# Interdiffusion between relaxed silicon-germanium and silicon: solution key

**Question.** A relaxed Si$_{0.8}$Ge$_{0.2}$ layer lies against Si at 920 °C. Treat the alloy as a regular solution with Ge fraction $x$ and mixing energy $W x(1-x)$ per atom.

1. Derive the interdiffusivity $\tilde D(x)$ in terms of $W$ and the tracer diffusivities $D^*_{\rm Ge}$ and $D^*_{\rm Si}$.
2. Evaluate it at $x=0.2$.

**Data of the model.** The interaction energy is assumed to be $W=40$ meV, independent of temperature and composition. The tracer diffusivities at $x=0.2$ and 920 °C are assumed to be $D^*_{\rm Ge}=0.01$ nm²/s and $D^*_{\rm Si}=0.005$ nm²/s. Every number below that rests on them belongs to this model alloy.

## Premises and conventions

- Composition varies along one coordinate $z$. The Si fraction is $1-x$, so the vacancy fraction is left out of the atom balance.
- The number of atoms per volume, $N$, is uniform.
- The alloy is free of stress, and its chemical potentials depend on the local composition and temperature. Elastic energy and gradient energy are left out.
- Vacancies stay at local equilibrium.
- Each species drifts relative to the lattice under the gradient of its own chemical potential, with mobility $D_i^*/kT$. Cross terms between the species are left out. The lattice-frame fluxes are therefore

$$J_{\rm Ge}=-\frac{N x D^*_{\rm Ge}}{kT}\frac{\partial\mu_{\rm Ge}}{\partial z},\qquad
J_{\rm Si}=-\frac{N(1-x)D^*_{\rm Si}}{kT}\frac{\partial\mu_{\rm Si}}{\partial z}. \tag{1}$$

- Both $D_i^*$ are taken at the local composition. The activity coefficients $\gamma_i$ are referred to the pure elements in the diamond structure.

The temperature is $T=(920+273.15)$ K $=1193.15$ K, which gives $kT=102.8$ meV and $W/kT=0.389$.

## Wrong attempt (no marks for its result)

The lines in this block lead to a wrong answer. The labels W1 to W4 mark them.

> The chemical potential of Ge in the regular solution is
>
> $$\mu_{\rm Ge}=\mu^\circ_{\rm Ge}+kT\ln x+kT\ln\gamma_{\rm Ge},\qquad \ln\gamma_{\rm Ge}=\frac{W(1-x)^2}{kT}. \tag{W1}$$
>
> Its gradient is
>
> $$\frac{\partial\mu_{\rm Ge}}{\partial z}=\frac{kT}{x}\left[1+\frac{d\ln\gamma_{\rm Ge}}{dx}\right]\frac{\partial x}{\partial z}. \tag{W2}$$
>
> With $d\ln\gamma_{\rm Ge}/dx=-2W(1-x)/kT$, the thermodynamic factor is
>
> $$\Phi_{\rm w}=1-\frac{2W(1-x)}{kT}. \tag{W3}$$
>
> By the Gibbs–Duhem relation the same factor serves for Si. Combining the two fluxes in the laboratory frame gives
>
> $$\tilde D_{\rm w}=\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\left[1-\frac{2W(1-x)}{kT}\right]. \tag{W4}$$
>
> At $x=0.2$ the factor is 0.378 and the interdiffusivity is 0.00340 nm²/s.

**The result W4 and its numerical value are wrong.**

## The symptom

**Exchange of the two elements.** The attempt invokes the Gibbs–Duhem relation, so the thermodynamic factor must come out the same whether the calculation starts from Ge or from Si. Repeat the attempt's own recipe for Si. Its activity coefficient obeys $\ln\gamma_{\rm Si}=Wx^2/kT$. With $y=1-x$ as the Si fraction, this is $W(1-y)^2/kT$, and the recipe gives

$$1+\frac{d\ln\gamma_{\rm Si}}{dy}=1-\frac{2W(1-y)}{kT}=1-\frac{2Wx}{kT}. \tag{2}$$

For $W\neq0$, this agrees with W3 at $x=1/2$ and at no other composition. At $x=0.2$ the recipe yields 0.378 from Ge and 0.844 from Si. One alloy at one composition has been given two thermodynamic factors, so the recipe contradicts the relation on which it relies.

**The dilute limit.** As $x\to0$, $\ln\gamma_{\rm Ge}$ tends to the constant $W/kT$ with a finite slope. The gradient of $\mu_{\rm Ge}$ is then governed by the term $kT\ln x$, whose slope $kT/x$ diverges. The interdiffusivity must therefore approach the tracer diffusivity of Ge in Si. The attempt gives instead

$$\tilde D_{\rm w}(x\to0)=D^*_{\rm Ge}\left[1-\frac{2W}{kT}\right], \tag{3}$$

with a bracket of 0.222 at 920 °C. The finite slope of $\ln\gamma_{\rm Ge}$ has been allowed to slow down dilute Ge.

A check of units does not reveal the slip: $x$ is a pure number, so $d\ln\gamma/dx$ and $x\,d\ln\gamma/dx$ have the same dimension.

## The faulty line

The faulty line is W2. Differentiating W1 gives

$$\frac{d\mu_{\rm Ge}}{dx}=kT\left[\frac1x+\frac{d\ln\gamma_{\rm Ge}}{dx}\right]. \tag{4}$$

The first term carries $1/x$ and the second does not. Taking $1/x$ out of the bracket therefore leaves a factor $x$ on the second term:

$$\frac{d\mu_{\rm Ge}}{dx}=\frac{kT}{x}\left[1+x\frac{d\ln\gamma_{\rm Ge}}{dx}\right]
=\frac{kT}{x}\left[1+\frac{d\ln\gamma_{\rm Ge}}{d\ln x}\right]. \tag{5}$$

Line W2 dropped this $x$. The derivative in the thermodynamic factor is taken with respect to $\ln x$. Line W1 is correct, and so is the use of one common factor for both elements.

## Mended derivation

**Step 1: chemical potentials from the free energy.** The free energy per atom is

$$g(x)=x\mu^\circ_{\rm Ge}+(1-x)\mu^\circ_{\rm Si}+Wx(1-x)+kT\left[x\ln x+(1-x)\ln(1-x)\right]. \tag{6}$$

Its slope is

$$g'(x)=\mu^\circ_{\rm Ge}-\mu^\circ_{\rm Si}+W(1-2x)+kT\ln\frac{x}{1-x}. \tag{7}$$

The tangent to $g(x)$ meets the axes $x=1$ and $x=0$ at the two chemical potentials:

$$\mu_{\rm Ge}=g+(1-x)g',\qquad \mu_{\rm Si}=g-xg'. \tag{8}$$

For Ge the terms in $W$ add up to

$$Wx(1-x)+W(1-x)(1-2x)=W(1-x)^2. \tag{9}$$

For Si they add up to

$$Wx(1-x)-Wx(1-2x)=Wx^2. \tag{10}$$

The logarithms reduce to $kT\ln x$ and $kT\ln(1-x)$. Hence

$$\mu_{\rm Ge}=\mu^\circ_{\rm Ge}+kT\ln x+W(1-x)^2,\qquad
\mu_{\rm Si}=\mu^\circ_{\rm Si}+kT\ln(1-x)+Wx^2. \tag{11}$$

**Step 2: the common thermodynamic factor.** Differentiate both potentials with respect to the Ge fraction:

$$\frac{d\mu_{\rm Ge}}{dx}=\frac{kT}{x}-2W(1-x)=\frac{kT}{x}\,\Phi, \tag{12}$$

$$\frac{d\mu_{\rm Si}}{dx}=-\frac{kT}{1-x}+2Wx=-\frac{kT}{1-x}\,\Phi, \tag{13}$$

where

$$\Phi=1-\frac{2Wx(1-x)}{kT}. \tag{14}$$

The same $\Phi$ appears in both lines. Multiplying the first by $x$ and the second by $1-x$ and adding gives zero, which is the Gibbs–Duhem relation at fixed temperature and pressure.

**Step 3: fluxes relative to the lattice.** Insert equations 12 and 13 into equation 1. The factors $x$ and $1-x$ cancel:

$$J_{\rm Ge}=-N D^*_{\rm Ge}\Phi\frac{\partial x}{\partial z},\qquad
J_{\rm Si}=+N D^*_{\rm Si}\Phi\frac{\partial x}{\partial z}. \tag{15}$$

The signs are opposite because the Si fraction falls where the Ge fraction rises.

**Step 4: the laboratory frame.** Let the lattice move with local velocity $v$ relative to the far ends of the couple, which are at rest. Since $N$ is uniform and constant, conservation of atoms makes the total laboratory flux independent of $z$. It vanishes at the far ends, and so it vanishes everywhere:

$$J_{\rm Ge}+J_{\rm Si}+Nv=0. \tag{16}$$

This fixes the lattice velocity:

$$v=\left(D^*_{\rm Ge}-D^*_{\rm Si}\right)\Phi\frac{\partial x}{\partial z}. \tag{17}$$

The laboratory flux of Ge is the lattice-frame flux plus the Ge carried along by the lattice:

$$\tilde J_{\rm Ge}=J_{\rm Ge}+Nxv
=-N\left[D^*_{\rm Ge}-x\left(D^*_{\rm Ge}-D^*_{\rm Si}\right)\right]\Phi\frac{\partial x}{\partial z}. \tag{18}$$

With $\tilde J_{\rm Ge}=-N\tilde D\,\partial x/\partial z$ as the definition of the interdiffusivity,

$$\boxed{\tilde D=\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\left[1-\frac{2Wx(1-x)}{kT}\right]} \tag{19}$$

Each tracer diffusivity is weighted with the fraction of the other element. The composition then obeys

$$\frac{\partial x}{\partial t}=\frac{\partial}{\partial z}\left(\tilde D\frac{\partial x}{\partial z}\right). \tag{20}$$

## Checks on the mended result

**Exchange.** Replacing $x$ by $1-x$ and swapping the labels Ge and Si leaves equation 19 unchanged. The first symptom has gone.

**Dilute limits.** As $x\to0$, $\tilde D\to D^*_{\rm Ge}$, the tracer diffusivity of Ge in Si. As $x\to1$, $\tilde D\to D^*_{\rm Si}$, the tracer diffusivity of Si in Ge. The second symptom has gone.

**Curvature of the free energy.** Differentiating equation 7 gives

$$g''(x)=\frac{kT}{x(1-x)}-2W,\qquad \Phi=\frac{x(1-x)}{kT}\,g''(x). \tag{21}$$

The sign of $\tilde D$ is thus the sign of $g''$, as the tracer diffusivities are positive. For $W>0$ the product $x(1-x)$ has its maximum $1/4$ at $x=1/2$, so $\Phi$ is positive at every composition if $T>W/2k$. In the model this temperature is 232 K.

The wrong factor W3 turns negative near $x=0$ as soon as $T<2W/k$, which is 928 K. Between these two temperatures it predicts that dilute Ge diffuses up its own concentration gradient, although $g''$ is positive there. The stated temperature of 1193.15 K lies above both. The wrong factor is then positive at every composition, and its sign gives no warning in this question.

## Size of the error

**Closed form.** Subtract the right factor from the wrong one:

$$\Phi_{\rm w}-\Phi=-\frac{2W(1-x)}{kT}+\frac{2Wx(1-x)}{kT}=-\frac{2W(1-x)^2}{kT}. \tag{22}$$

For $W>0$ the slip makes the factor too small at every $x<1$. The deficit grows towards the Si side of the couple, where $(1-x)^2$ approaches 1.

The gap between the two curves is widest at $x=0$ and closes only at $x=1$. They show the right factor $\Phi$ and the wrong factor $\Phi_{\rm w}$ against the Ge fraction, at 920 °C and with $W=40$ meV. The right factor is symmetric about $x=1/2$ and returns to 1 at both ends, while the wrong one is a straight line that reaches 1 only in pure Ge.

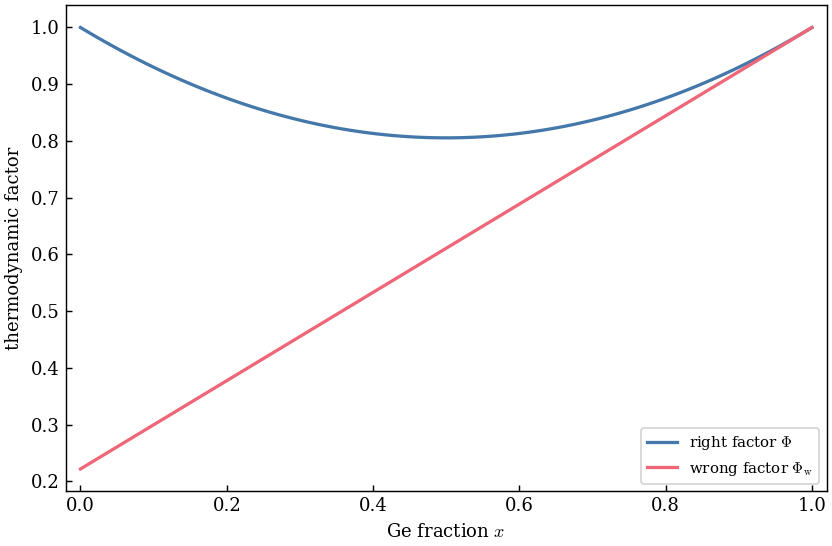

**Values across the couple.** The compositions run from $x=0$ in Si to $x=0.2$ in the alloy layer. The tracer bracket is common to both formulas and cancels in the ratio $\tilde D_{\rm w}/\tilde D=\Phi_{\rm w}/\Phi$.

| Ge fraction $x$ | right factor $\Phi$ | wrong factor $\Phi_{\rm w}$ | $\tilde D_{\rm w}/\tilde D$ |
|---|---|---|---|
| 0 | 1 | 0.222 | 0.222 |
| 0.1 | 0.930 | 0.300 | 0.322 |
| 0.2 | 0.876 | 0.378 | 0.431 |

These ratios depend on the assumed $W$ and the stated temperature, and not on the assumed tracer diffusivities.

**Interdiffusivity in the alloy layer.** At $x=0.2$ the tracer bracket is 0.00900 nm²/s. The right and wrong values are

- right: $\tilde D=$ 0.00788 nm²/s,
- wrong: $\tilde D_{\rm w}=$ 0.00340 nm²/s.

The slip makes the interdiffusivity too small by 56.9 %.

**Effect on an annealing time.** Consider a weak composition ripple of period $\lambda=10$ nm inside the alloy layer, far from the interface:

$$x(z,t)=x_0+a(t)\cos\frac{2\pi z}{\lambda},\qquad x_0=0.2. \tag{23}$$

To first order in $a$, equation 20 holds with $\tilde D$ fixed at $x_0$. It gives

$$\frac{da}{dt}=-\frac{4\pi^2\tilde D}{\lambda^2}\,a,\qquad \tau=\frac{\lambda^2}{4\pi^2\tilde D}, \tag{24}$$

where $\tau$ is the time in which the amplitude falls by the factor $e$. The right value is 321 s. The wrong interdiffusivity gives 745 s, longer by the factor 2.32.

**Effect on the Si side.** Where $x$ is small, equation 20 linearises with $\tilde D(0)$, and the characteristic diffusion length of the linearised equation is $\sqrt{\tilde D(0)\,t}$. The slip multiplies this length by $\sqrt{1-2W/kT}=0.471$ at any given time.

**Effect on extracted tracer data.** If $\tilde D$ at $x=0.2$ is known and the tracer bracket is sought, the bracket follows from $\tilde D/\Phi$. Division by $\Phi_{\rm w}$ instead makes it too large by the factor 2.32.

## Final answer

For the stress-free regular solution, under the premises listed above,

$$\tilde D=\left[(1-x)D^*_{\rm Ge}+xD^*_{\rm Si}\right]\left[1-\frac{2Wx(1-x)}{kT}\right].$$

For the model alloy at $x=0.2$ and 920 °C, $\tilde D=$ 0.00788 nm²/s.